# Bandwidth of a voltage-driven injection phase shifter: margin comments

### 1. Beside "a forward-biased p-i-n diode": the premises

A waveguide forms the undoped layer of a p-i-n diode. The layer has width $W$, with the p region at $x=-W/2$ and the n region at $x=+W/2$. Its height is $h$ and its length along the light path is $L$, so the current $I$ crosses the area $A=hL$. The elementary charge is $e$, and $V_T=k_BT/e$ is the thermal voltage at the fixed temperature $T$.

- **P1.** The layer is neutral and at high injection: electrons and holes have the same density $N(x,t)$, far above the intrinsic density $n_i$. The Debye length is taken to be far below $W$, and the dielectric relaxation time far below the signal period.
- **P2.** The carriers are nondegenerate. They drift and diffuse with one common mobility $\mu$ and diffusion coefficient $D=\mu V_T$, and they recombine at the rate $N/\tau$ with a constant lifetime $\tau$.
- **P3.** Holes carry the whole current at the p boundary, and electrons carry it at the n boundary. At each boundary the quasi-Fermi level of the injected carrier is continuous.
- **P4.** A source of open-circuit voltage $V(t)$ drives the diode through a constant resistance $R_s$. This is the sum of the generator resistance and the resistance of the contacts and doped access regions.
- **P5.** The signal changes the stored charge by a small fraction of its bias value.
- **P6.** Diffusion across the layer is fast, and the depletion capacitance is left out. Comment 8 turns both statements into inequalities.
- **P7.** The effective index of the optical mode is linear in the mean carrier density, and light traverses the length $L$ in a time far below the signal period.

Bias values carry the subscript 0. Small signals are written in lower case and vary as $e^{st}$, with $s=j\omega$, $j^2=-1$ and $\omega=2\pi f$. The bandwidth $f_{3\mathrm{dB}}$ is the frequency at which the squared magnitude of the phase modulation falls to half its low-frequency value, with the source amplitude held fixed.

### 2. Beside "the charge-control equation": why the density profile drops out

With the electric field $\mathcal E$, the hole and electron current densities are

$$J_p=e\mu N\mathcal E-eD\,\frac{\partial N}{\partial x},\qquad J_n=e\mu N\mathcal E+eD\,\frac{\partial N}{\partial x}.$$

Neutrality makes their sum $I/A$ independent of $x$. The diffusion terms cancel in that sum, which fixes the field and hence the hole current:

$$\mathcal E=\frac{I}{2e\mu AN},\qquad J_p=\frac{I}{2A}-eD\,\frac{\partial N}{\partial x}. \tag{1}$$

Insert this $J_p$ in the hole continuity equation, $\partial N/\partial t=-(1/e)\,\partial J_p/\partial x-N/\tau$. By P3, $J_p$ equals $I/A$ at the p boundary and zero at the n boundary. The density therefore obeys

$$\frac{\partial N}{\partial t}=D\frac{\partial^2N}{\partial x^2}-\frac N\tau,\qquad \left.\frac{\partial N}{\partial x}\right|_{x=\pm W/2}=\pm\frac{I}{2eAD}. \tag{2}$$

Define the stored charge as $Q=eA\int N\,dx$, the integral running across the layer. It is the charge of the holes, and the electrons carry $-Q$. Multiply (2) by $eA$ and integrate. The diffusion term becomes $eAD$ times the difference of the two boundary slopes, which is $I$:

$$\frac{dQ}{dt}=I-\frac Q\tau. \tag{3}$$

No shape was assumed for $N(x,t)$, so (3) does not depend on fast diffusion. Its steady state is $Q_0=I_0\tau$.

### 3. Beside "the voltage follows the charge": the step that needs fast diffusion

Under voltage drive the current is unknown, so (3) needs a second relation. The diode voltage $V_d$ is the electron quasi-Fermi level at the n boundary minus the hole quasi-Fermi level at the p boundary, divided by $e$. By Boltzmann statistics the first lies $k_BT\ln(N/n_i)$ above the local intrinsic level, and the second lies $k_BT\ln(N/n_i)$ below it, each with its local $N$. The intrinsic level rises by $e\int\mathcal E\,dx$ from the p boundary to the n boundary. Hence

$$V_d=V_T\ln\frac{N(-W/2)\,N(W/2)}{n_i^2}+\int_{-W/2}^{W/2}\mathcal E\,dx. \tag{4}$$

This contains the densities at the edges, whereas $Q$ measures the mean density $\bar N=Q/(eAW)$. To connect them, write $N=\bar N+N_1$, where $N_1$ has zero mean. Subtracting (3), divided by $eAW$, from (2) gives

$$\frac{\partial N_1}{\partial t}+\frac{N_1}{\tau}=D\frac{\partial^2N_1}{\partial x^2}-\frac{I}{eAW}.$$

Since $N_1$ varies on the scale $W$, the two terms on the left are of order $\omega W^2/D$ and $W^2/(D\tau)$ relative to the diffusion term. For fast diffusion they are dropped. Two integrations, with the boundary slopes of (2) and the zero mean, then give

$$N_1=\frac{I}{2eADW}\left(x^2-\frac{W^2}{12}\right),\qquad N(\pm W/2)=\bar N\left(1+\frac{IW^2}{12DQ}\right).$$

To first order in $IW^2/(DQ)$, the logarithm in (4) contributes $2V_T\ln(\bar N/n_i)+V_TIW^2/(6DQ)$. To the same order the field (1) may be evaluated with $N=\bar N$, and its integral is $IW^2/(2\mu Q)=V_TIW^2/(2DQ)$. Adding the two contributions, with $1/6+1/2=2/3$, gives

$$V_d=2V_T\left[\ln\frac{Q}{Q_i}+t_d\,\frac IQ\right],\qquad t_d=\frac{W^2}{3D},\qquad Q_i=en_iAW. \tag{5}$$

Under P6 the term in $t_d$ is dropped, and the voltage becomes a function of the charge alone, $V_d=2V_T\ln(Q/Q_i)$. The factor 2 arises because each of the two boundaries contributes one logarithm.

### 4. Beside "the differential resistance": what it relates

The differential resistance $r_d$ is the slope of the static voltage–current curve of the diode, with $R_s$ excluded. Along that curve $Q=I\tau$, so

$$r_d=\left.\frac{dV_d}{dI}\right|_{\text{static}}=\frac{2V_T}{I_0}. \tag{6}$$

Now put $Q=Q_0+q$, $I=I_0+i$ and $V_d=V_{d0}+v_d$. By P5 the logarithm can be linearised, giving $v_d=2V_Tq/Q_0$. With $Q_0=I_0\tau$ and (6), this relation and (3) become

$$v_d=\frac{r_d}{\tau}\,q,\qquad i=\left(s+\frac1\tau\right)q. \tag{7}$$

The voltage is thus tied to the charge at each instant, and it equals $r_di$ in the limit $s\to0$. Eliminating $q$ gives

$$i=\left(\frac1{r_d}+sC_d\right)v_d,\qquad C_d=\frac{\tau}{r_d}.$$

The diode acts as $r_d$ in parallel with the diffusion capacitance $C_d$. This capacitance is the stored charge of (3) expressed per unit voltage. The product $r_dC_d$ equals $\tau$, so the lifetime and this RC time describe one and the same pole.

Equations (7) also hold for a lumped diode whose recombination current $I_r(Q)$ and voltage $V_d(Q)$ are arbitrary smooth, increasing functions. Define $1/\tau=dI_r/dQ$ at the bias point. The chain rule then gives $dV_d/dQ=(dV_d/dI_r)(dI_r/dQ)=r_d/\tau$, which reproduces (7). The lifetime that enters is therefore the differential one. For $I_r=Q/\tau_1+bQ^2$, with constants $\tau_1$ and $b$, it obeys $1/\tau=1/\tau_1+2bQ_0$, whereas the static ratio is $I_0/Q_0=1/\tau_1+bQ_0$.

### 5. Beside "the phase is proportional to the charge": sign and coefficient

Let $\kappa>0$ be the fall of the material index per unit density of electron–hole pairs. Let $\Gamma$ be the change of the effective index per unit change of the material index in the layer. Premise P7 then reads $\delta n_{\mathrm{eff}}=-\Gamma\kappa\,\delta\bar N$.

At the vacuum wavelength $\lambda$, the propagation phase is defined as $\phi=2\pi n_{\mathrm{eff}}L/\lambda$. With $\delta\bar N=q/(ehLW)$, its modulation is

$$\delta\phi=-Kq,\qquad K=\frac{2\pi\Gamma\kappa}{\lambda\,e\,hW}. \tag{8}$$

The length cancels, because a longer guide dilutes a given charge in the same proportion as it lengthens the path. Since $K$ does not depend on the modulation frequency, the phase and the charge have the same bandwidth.

### 6. Beside the result: closing the circuit

Kirchhoff's voltage law with P4 gives $v=R_si+v_d$ for the signal $v$ of the source. Substituting (7),

$$v=\left[R_s\left(s+\frac1\tau\right)+\frac{r_d}{\tau}\right]q.$$

Dividing by $R_s$ and reading $s$ as the time derivative gives

$$\frac{dq}{dt}=\frac{v}{R_s}-\frac q\tau-\frac{r_d}{R_s}\,\frac q\tau. \tag{9}$$

An excess charge decays through two channels. It recombines at the rate $1/\tau$. It also raises the diode voltage by $r_dq/\tau$, which lowers the current through $R_s$ by $r_dq/(R_s\tau)$. The two rates add, and they define the response time $\tau_v$ under voltage drive:

$$\frac1{\tau_v}=\frac1\tau\left(1+\frac{r_d}{R_s}\right),\qquad \tau_v=\frac{R_sr_d}{R_s+r_d}\,C_d.$$

The second form is the time constant of $C_d$ discharging through $r_d$ and $R_s$ in parallel. Solving (9) for $q$ and using (8) gives the transfer function

$$\frac{\delta\phi}{v}=-\frac{K\tau}{R_s+r_d}\;\frac{1}{1+s\tau_v}. \tag{10}$$

Its squared magnitude is proportional to $1/(1+\omega^2\tau_v^2)$, which falls to one half at $\omega\tau_v=1$. Therefore

$$\boxed{\,f_{3\mathrm{dB}}=\frac{1+r_d/R_s}{2\pi\tau}\,} \tag{11}$$

At this frequency the phase amplitude is $1/\sqrt2$ of its low-frequency value. The amplitude itself is halved at $\sqrt3\,f_{3\mathrm{dB}}$.

An ideal current source is the limit $R_s\to\infty$ with $i_s=v/R_s$ held fixed. The last term of (9) then vanishes, and

$$\frac{\delta\phi}{i_s}=-\frac{K\tau}{1+s\tau},\qquad f_I=\frac1{2\pi\tau}, \tag{12}$$

where $f_I$ is the bandwidth under current drive.

### 7. Beside "voltage drive is faster": the mechanism and its cost

The second relation in (7) does not contain $R_s$. The response of the charge to the current actually flowing therefore has its corner at $f_I$ for any source. The higher corner (11) arises because the current itself depends on frequency. From (7) and (9),

$$\frac iv=\frac1{R_s+r_d}\,\frac{1+s\tau}{1+s\tau_v}.$$

The zero of this admittance cancels the lifetime pole and leaves the pole at $s=-1/\tau_v$.

For a small voltage step $\Delta V$ at $t=0$, the solution of (9) with $q(0)=0$ and the current $i=(\Delta V-v_d)/R_s$ are

$$q=\frac{\tau\,\Delta V}{R_s+r_d}\left(1-e^{-t/\tau_v}\right),\qquad i=\frac{\Delta V}{R_s+r_d}\left(1+\frac{r_d}{R_s}\,e^{-t/\tau_v}\right).$$

The charge cannot jump, so the whole step first falls across $R_s$. The initial current exceeds the final one by the factor $1+r_d/R_s$, the same factor that multiplies the bandwidth.

The cost appears in the low-frequency efficiency $S=K\tau/(R_s+r_d)$, the phase amplitude per volt in (10). Multiplying by (11) gives

$$S\,f_{3\mathrm{dB}}=\frac{K}{2\pi R_s}. \tag{13}$$

The lifetime and the bias have both cancelled. At fixed $K$ and $R_s$, bandwidth gained by changing either of them is paid for by a proportional loss of efficiency.

The bias dependence follows on inserting (6) in (11):

$$f_{3\mathrm{dB}}=f_I\left(1+\frac{I_\times}{I_0}\right),\qquad I_\times=\frac{2V_T}{R_s}.$$

At $I_0=I_\times$ the bandwidth is twice $f_I$. For $I_0\gg I_\times$ it tends to $f_I$, because $R_s$ then exceeds $r_d$ so far that the source acts as a current source.

Premise P5 can now be stated for the source. By (10) the charge amplitude is largest at low frequency, where

$$\frac{|q|}{Q_0}=\frac{|v|}{I_0(R_s+r_d)}=\frac{|v|}{I_0R_s+2V_T}.$$

A sinusoidal signal is therefore small at all frequencies if $|v|\ll I_0R_s+2V_T$.

### 8. Beside P6: the inequalities behind the single pole

Restore the term in $t_d$ of (5). The signal part of $I/Q$ is $(i-q/\tau)/Q_0$, which equals $sq/Q_0$ by (3). The first relation of (7) becomes

$$v_d=\frac{r_d}{\tau}\,(1+st_d)\,q.$$

Represent the depletion capacitance by a constant $C_j$ in parallel with the layer. The current through $R_s$ is then $i+sC_jv_d$, and the phase is still given by (8). Kirchhoff's law reads $v=R_si+(1+sR_sC_j)v_d$, so

$$\frac{v\,\tau}{q}=R_s(1+s\tau)+r_d\,(1+st_d)(1+sR_sC_j).$$

The term in $s^2$ contains the product $t_dC_j$ and is of second order in the two restored effects. To first order the right side is $R_s+r_d+s\,(R_s\tau+r_dt_d+R_sr_dC_j)$. This again gives a single pole, with the corner

$$f_c=\frac{f_{3\mathrm{dB}}}{1+\eta_d+\eta_j},\qquad \eta_d=\frac{r_d\,t_d}{R_s\,\tau},\qquad \eta_j=\frac{r_dC_j}{\tau}=\frac{C_j}{C_d}. \tag{14}$$

Premise P6 thus stands for the three conditions

$$t_d\ll\tau,\qquad \eta_d\ll1,\qquad \eta_j\ll1. \tag{15}$$

At the corner (11), $\omega t_d=t_d/\tau+\eta_d$. The conditions (15) therefore also secure the expansion of comment 3 up to that frequency.

Formula (11) grows without bound as $R_s\to0$ or $I_0\to0$. The first limit violates $\eta_d\ll1$, and the second violates both $\eta_d\ll1$ and $\eta_j\ll1$. Neither divergence lies within the premises.

### 9. Beside "in a ring": from phase to resonance

Close the guide into a ring of circumference $L$, so that $\phi$ is the round-trip phase. A resonance at the optical angular frequency $\omega_r$ requires $\phi$ to be a fixed multiple of $2\pi$. The derivative of $\phi$ with respect to optical frequency is the round-trip time $t_r=n_gL/c$, where $n_g$ is the group index and $c$ the speed of light. Keeping $\phi$ fixed requires $t_r\,\delta\omega_r+\delta\phi=0$, so

$$\delta\omega_r=\frac{Kq}{t_r}. \tag{16}$$

Injection raises the resonance frequency, and the shift has the bandwidth (11).

The optical field has a response time of its own. Let the laser have angular frequency $\omega_L$, and let $\Delta=\omega_r-\omega_L$. The field decay rate is $\gamma=\omega_L/(2\mathcal Q_L)$, with $\mathcal Q_L$ the loaded quality factor. For $\gamma t_r\ll1$ and $|\Delta|t_r\ll1$, temporal coupled-mode theory gives for the field envelope $a$ under a constant optical drive $F$

$$\frac{da}{dt}=(j\Delta-\gamma)\,a+F.$$

Allow also a change of loss $\delta\gamma$ proportional to $q$. For $|\delta\omega_r|$ and $|\delta\gamma|$ far below $\gamma$, linearising about the steady field $a_0$ gives

$$\delta a=\frac{(j\,\delta\omega_r-\delta\gamma)\,a_0}{s+\gamma-j\Delta_0}.$$

Relative to its static value, this response carries the factor $G=(\gamma-j\Delta_0)/(s+\gamma-j\Delta_0)$. For either sign of $\omega$,

$$|G-1|=\frac{|\omega|}{\sqrt{\gamma^2+(\omega-\Delta_0)^2}}\le\frac{|\omega|}{\gamma}. \tag{17}$$

If $2\pi f_{3\mathrm{dB}}\ll\gamma$, the field in the ring thus follows the charge throughout the electrical band.

### 10. Numerical illustration: a silicon ring biased at 0.1 mA

Take a model silicon ring at $T$ = 300 K, biased at $I_0$ = 0.1 mA and operated at $\lambda$ = 1550 nm. The parameters in the table are assumed, and the results that rest on them belong to this model.

| Assumed parameter | Value |
|---|---|
| Ring radius | 10 µm |
| Layer width $W$ | 500 nm |
| Layer height $h$ | 200 nm |
| Lifetime $\tau$ | 2 ns |
| Diffusion coefficient $D$ | 20 cm²/s |
| Generator resistance | 50 Ω |
| Contact and access resistance | 150 Ω |
| Depletion capacitance $C_j$ | 50 fF |
| Index coefficient $\kappa$ | 3 × 10⁻²¹ cm³ |
| Overlap factor $\Gamma$ | 0.8 |
| Group index $n_g$ | 4 |
| Loaded quality factor $\mathcal Q_L$ at the bias | 10000 |

**Bias point.** The circumference is $L$ = 62.8 µm. The stored charge is $Q_0$ = 0.200 pC, and the mean density is $\bar N_0$ = 1.99 × 10¹⁷ cm⁻³. Equation (6) gives $r_d$ = 517 Ω, so $C_d$ = 3.87 pF. The series resistance is $R_s$ = 200 Ω, and the bias lies below $I_\times$ = 0.259 mA.

**Neutrality.** The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute). With the vacuum permittivity $\varepsilon_0$, the Debye length $\sqrt{\varepsilon_r\varepsilon_0V_T/(2e\bar N_0)}$ is 6.5 nm, far below $W$. The dielectric relaxation time $\varepsilon_r\varepsilon_0/(2e\mu\bar N_0)$ is 0.021 ps, far below $\tau_v$ = 0.558 ns. Both inequalities of P1 are met.

**Efficiency.** Equation (8) gives $K$ = 0.607 rad/pC, so $S$ = 1.69 rad/V. A source amplitude of 2 mV modulates the charge by 2.8 % at low frequency, in keeping with P5. By (16) it moves the resonance by 0.643 GHz, small against the half-width $\gamma/2\pi$ = 9.67 GHz. The product $\gamma t_r$ is 0.051, small as the coupled-mode equation requires.

**Bandwidth.** Ideal current drive gives $f_I$ = 79.6 MHz. Voltage drive multiplies this by $1+r_d/R_s$ = 3.59, so that (11) gives

**$f_{3\mathrm{dB}}$ = 285 MHz.**

At this frequency the bound (17) on the departure of the ring field from its static response is 3.0 %. The three small quantities of (15) are $t_d/\tau$ = 0.021, $\eta_d$ = 0.054 and $\eta_j$ = 0.013. Retaining them through (14) lowers the phase bandwidth of the model by 6.3 %, to $f_c$ = 267 MHz.

The bandwidth under voltage drive falls with rising bias and levels off toward $f_I$ once $I_0$ is well above $I_\times$. The plot shows (11) and (14) against $I_0$, with $R_s$ = 200 Ω, $\tau$ = 2 ns, $t_d$ = 42 ps and $C_j$ = 50 fF held fixed. The two curves separate toward low bias, where $\eta_d$ and $\eta_j$ grow as $1/I_0$, so that P6 fails and the first-order corner $f_c$ is itself only an estimate.

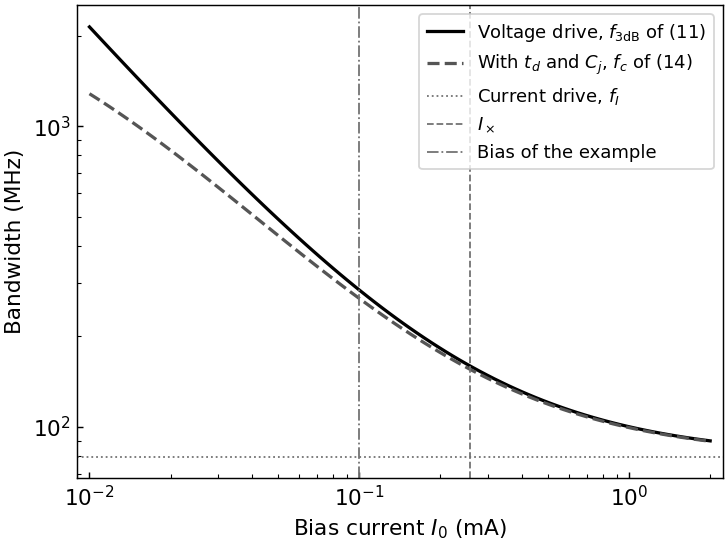

